Sensitivity of alloy composition to local current density: a two-reaction model in closed form

1. Premises and conventions

Two metals A and B deposit together on one cathode. An ion of metal k (k = A, B) takes n_k electrons. Cathodic current densities count as positive.

P1. Each partial current follows a Tafel law with a constant coefficient α_k > 0. There is no reverse reaction.
P2. Surface concentrations and temperature are fixed, and the Tafel prefactors are constants, independent of the film composition.
P3. There is no side reaction: i = i_A + i_B.
P4. Deposition is steady, and every reduced atom stays in the film.

Let E be the local electrode potential and E₀ its value at a reference current density i₀. The cathodic shift η = E₀ − E is common to both reactions; their equilibrium potentials are absorbed in the prefactors. With f = F/RT (Faraday constant F, gas constant R, temperature T),

i_A = a i₀ exp(α_A f η),   i_B = b i₀ exp(α_B f η),   a + b = 1.   (1)

Here a and b are the positive shares of the current at η = 0. Each α_k is the whole coefficient of fη: no further factor n_k enters the exponent.

Charge fractions are y_k = i_k/i. By Faraday's law metal k arrives at the molar rate i_k/(n_k F), so the mole fractions x_k in the film obey

x_A/x_B = ν i_A/i_B = ν y_A/y_B,   ν = n_B/n_A.   (2)

Both pairs sum to one. For ν = 1, x_k = y_k.

The sensitivity is defined as S = dx_A/d ln i, the change in mole fraction per relative change in local current density.

2. General statement

Differentiate the sum of the two currents (1) and divide by i:

d ln i = ᾱ f dη,   ᾱ = y_A α_A + y_B α_B.   (3)

Since ᾱ > 0, the current rises monotonically with η. Each i fixes one η and one composition.

Take the logarithm of (2) and differentiate. The constant ν drops out:

d ln(x_A/x_B) = (α_A − α_B) f dη.   (4)

With x_B = 1 − x_A, the left side equals dx_A/[x_A(1 − x_A)]. Divide (4) by (3):

S = x_A(1 − x_A)(α_A − α_B)/(y_A α_A + y_B α_B).   (5)

Consequences, under P1 to P4:

• The metal with the larger coefficient is enriched where the current density is higher.
• Equal coefficients give a composition independent of i.
• The factor f cancels. At given fractions, S depends on the coefficients through their ratio m = α_A/α_B.
• Mole fractions stand in the numerator, which counts atoms. Charge fractions stand in the denominator, which counts current.

For ν = 1, (5) becomes S = (α_A − α_B)/(α_A/y_B + α_B/y_A). This denominator can be written as

(√α_A + √α_B)² + (y_A √α_A − y_B √α_B)²/(y_A y_B).

The second term is non-negative, hence

|S| ≤ |√α_A − √α_B|/(√α_A + √α_B),   (6)

with equality at y_A/y_B = √(α_B/α_A).

3. The smallest model

One reaction has no composition to vary. Two reactions with equal coefficients give S = 0. So take two with unequal coefficients.

For a rational ratio m = p/q in lowest terms, the total current is a polynomial of degree max(p, q) in exp(α_B f η/q). The lowest degree with p ≠ q is 2. Label the metals so that

α_A = 2α_B.

Define j = i/i₀ and u = exp(α_B f η). Then i_A/i₀ = a u² and i_B/i₀ = b u, and P3 reads

a u² + b u = j.   (7)

The product of the roots is −j/a, so one root is positive. It is

u = b(s − 1)/(2a),   s = √(1 + Kj),   K = 4a/b².   (8)

The potential follows as η = (ln u)/(α_B f).

The ratio of the partial currents is y_A/y_B = a u/b = (s − 1)/2. Therefore

y_A = (s − 1)/(s + 1),   y_B = 2/(s + 1),   (9)

and by (2)

x_A = ν(s − 1)/[2 + ν(s − 1)].   (10)

This is the composition at every current density. From (9), y_A/y_B² = (s² − 1)/4 = Kj/4, which gives the inverse relation

j = (4/K) y_A/y_B².   (11)

The charge fractions depend on the single combination Kj:

• Kj → 0: y_A ≈ Kj/4, and the film tends to pure B.
• Kj = 8: s = 3, and the metals share the current equally.
• Kj → ∞: y_B ≈ 2/√(Kj), and the film tends to pure A.

4. Comparison with the general statement

First route: differentiate the solution, without using (5). From s² = 1 + Kj,

ds/d ln j = (s² − 1)/(2s).

From (10), dx_A/ds = 2ν/[2 + ν(s − 1)]². Since d ln j = d ln i, the product is the sensitivity:

S = ν(s² − 1)/(s [2 + ν(s − 1)]²).   (12)

Second route: evaluate the two factors of (5) with (9) and (10).

x_A(1 − x_A) = 2ν(s − 1)/[2 + ν(s − 1)]²,

(α_A − α_B)/ᾱ = 1/(1 + y_A) = (s + 1)/(2s).

Their product is (12). The two routes agree identically in j, a and ν.

For equal electron numbers, with y = y_A,

S = (s − 1)/[s(s + 1)] = y(1 − y)/(1 + y).   (13)

Because dy/d ln j = S in this case, a second derivative gives

S′ = dS/d ln j = S (1 − 2y − y²)/(1 + y)².   (14)

S vanishes at both pure metals. It peaks at y = √2 − 1 with the value 3 − 2√2 = 0.172, which is the bound (6) for m = 2. Above that y, S falls as the current rises.

5. A Ni–Fe film across a wafer

Take A = Ni and B = Fe, both reduced from divalent ions, so ν = 1 and x_k = y_k.

Given: T = 300 K, a mean current density i₀ = 10 mA/cm², and an iron fraction b = 0.2 at that current density.

Assumed model parameters: α_Ni = 0.5 and α_Fe = 0.25. All the numbers below belong to this model.

Compositions are quoted in atomic percent (at%), and their differences in points of at%.

The current density varies by ε = 5.0 % to either side of its area mean. Assume a parabolic profile, with ρ the distance from the centre divided by the wafer radius:

j(ρ) = 1 + ε(2ρ² − 1).   (15)

Area is uniformly distributed in ρ², so the area mean of j is 1. The centre has j = 1 − ε and the edge j = 1 + ε. P1 to P4 are taken to hold at each point, with the same prefactors.

At the reference current, j = 1:

a = 0.80,   K = 80,   s = 9,   ᾱ = 0.450.

Closed form (13): S₀ = 0.08889.
General statement (5): S₀ = 0.16 × 0.25/0.45 = 0.08889.

Holding S at S₀ gives the tangent in ln j:

x_Fe ≈ b − S₀ ln j.   (16)

The table sets the closed form (9) beside this tangent. Both compositions are in at%, and the last column is (9) minus (16) in points.

ρ²     i (mA/cm²)   η (mV)   x_Fe by (9)   x_Fe by (16)   difference
0      9.50   -2.95   20.460   20.456   0.0045
1/4    9.75   -1.46   20.226   20.225   0.0011
1/2    10.00   0   20.000   20.000   0
3/4    10.25   1.42   19.782   19.781   0.0010
1      10.50   2.80   19.570   19.566   0.0040

Direction. By (1) and (3), d ln i_k/d ln i = α_k/ᾱ. At j = 1 this is 1.11 for nickel and 0.556 for iron. Both metals deposit faster at the edge, but nickel gains more. The edge is therefore poorer in iron than the centre.

Span. Define Δ = x_Fe(centre) − x_Fe(edge) and L = ln[(1 + ε)/(1 − ε)] = 0.1001. The closed form gives Δ = 0.8901 points. The tangent gives S₀L = 0.8896 points. The potential difference behind this span is 5.75 mV.

Bracket. Δ is the integral of S over ln j. The nickel fraction exceeds √2 − 1 over the whole wafer, so S falls from centre to edge, from 0.0906 to 0.0872. Multiplying these values by L brackets the span between 0.873 and 0.907 points.

Curvature. The next Taylor term to be added to (16) is −(1/2)S₀′(ln j)², with S₀′ = −0.0340 from (14). It equals 0.0045 points at the centre and 0.0040 points at the edge. These values reproduce the end entries of the last column to within 1 % of their size.

Area mean. For the profile (15), an area fraction is d(ρ²) = dj/(2ε), and dj = 2s ds/K. Integrating x_Fe = 2/(s + 1) gives

⟨x_Fe⟩ = [2/(εK)] [s₊ − s₋ − ln((1 + s₊)/(1 + s₋))],   (17)

where s₊ and s₋ are the edge and centre values of s. The result is 20.0051 at%, which is 0.0051 points above the composition at the mean current. The term linear in j − 1 averages to zero, so this shift begins at order ε².

Tolerance. Suppose the iron content must stay within 0.25 points of b. Inserting the two limits in (11) gives the window

0.9724 ≤ j ≤ 1.0287.

The lower limit lies nearer to 1, so the centre sets the allowed variation: ε ≤ 2.76 %. The linear estimate, tolerance divided by S₀, is 2.81 %. The given profile violates the tolerance at both centre and edge.

6. Other coefficient ratios and electron numbers

For any ratio m, (7) becomes a uᵐ + b u = j. Keep ν = 1 and the same a, b and ε. Solve for u numerically at centre and edge, and form x_Fe = b u/j. The general statement (5) gives

S₀ = ab(m − 1)/(am + b).

m      S₀      S₀L (points)      Δ from the roots (points)
1/2    −0.133   -1.3344   -1.3337
1      0       0       0
3/2    0.0571   0.5719   0.5721
2      0.0889   0.8896   0.8901
3      0.123   1.2318   1.2328

In the nonzero rows, S₀L and Δ differ by at most 0.079 % of Δ. The sign reverses at m = 1: for m < 1 the edge is the iron-rich side.

The current density j is varied in the figure far beyond the range on the wafer, and S from (5) is shown for the three ratios m > 1, with ν = 1 and b = 0.2 held fixed. Each curve falls toward zero at both ends, where the film tends to a pure metal, and peaks at the bound (6): 0.101 for m = 3/2, 0.172 for m = 2 and 0.268 for m = 3. The line j = 1 meets the curves on their falling side, at the values S₀ of the table.

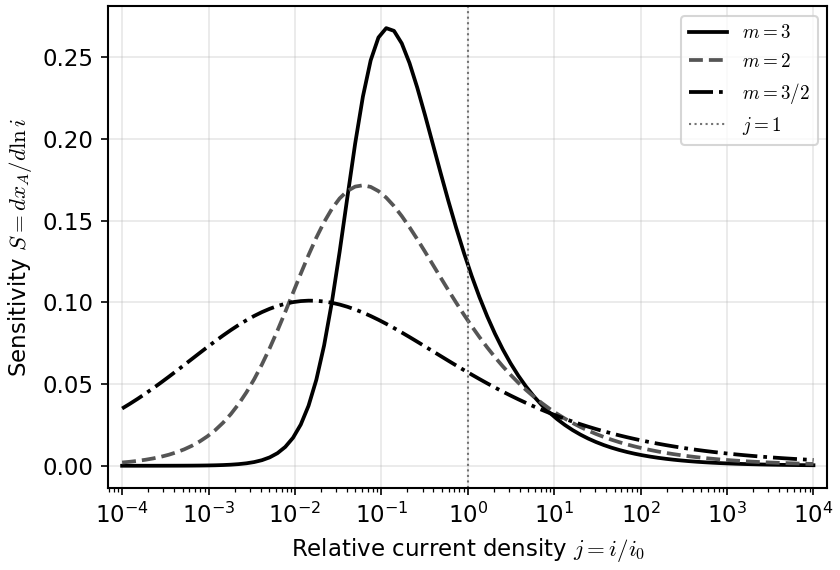

Unequal electron numbers separate x from y. Take a model pair with n_A = 2, n_B = 3 and m = 2, and the same partial currents as in section 5. At j = 1 the charge fraction is still y_A = 0.80, but (10) gives x_A = 0.857. Both (12) and (5) give S = 0.0680. Putting mole fractions in the denominator of (5) would give the wrong value 0.0659.

7. What P2 and P3 contribute

Steps (3) and (4) use the logarithmic slopes of the partial currents. Define g_k = (1/f) d ln i_k/dη for each reaction, and g = (1/f) d ln i/dη for the total current. For g ≠ 0 the same two steps give

S = x_A(1 − x_A)(g_A − g_B)/g.   (18)

P1 and P2 make g_k = α_k. P3 then makes g = ᾱ, which returns (5).

Drop P3. Add a side reaction that deposits nothing, follows a Tafel law with coefficient α_H and carries a share h of the total current. Let y_A and y_B remain shares of the metal current. Then

g = (1 − h)ᾱ + hα_H.

The numerator of (18) is unchanged, so S keeps its sign. With assumed values h = 0.1 and α_H = 0.5, the Ni–Fe model at its reference composition has S = 0.0879 in place of 0.0889.

Drop P2 for metal B instead. Let its rate be first order in its surface concentration, supplied through a steady diffusion layer with a constant limiting current density i_L. The ratio of surface to bulk concentration is 1 − θ, with θ = i_B/i_L. Then i_B is proportional to (1 − θ) exp(α_B f η). Logarithmic differentiation gives g_B = α_B − g_B θ/(1 − θ), so

g_B = α_B(1 − θ),   g = y_A α_A + y_B α_B(1 − θ).

Assume θ = 0.5 for iron at the reference point, with the prefactor adjusted to keep the reference composition. The Ni–Fe model then has S = 0.141, larger than S₀. For equal coefficients, (18) now gives S = x_A(1 − x_A)θ/(1 − y_B θ), which is positive: with B depleted at the surface, equal Tafel coefficients no longer give a uniform composition.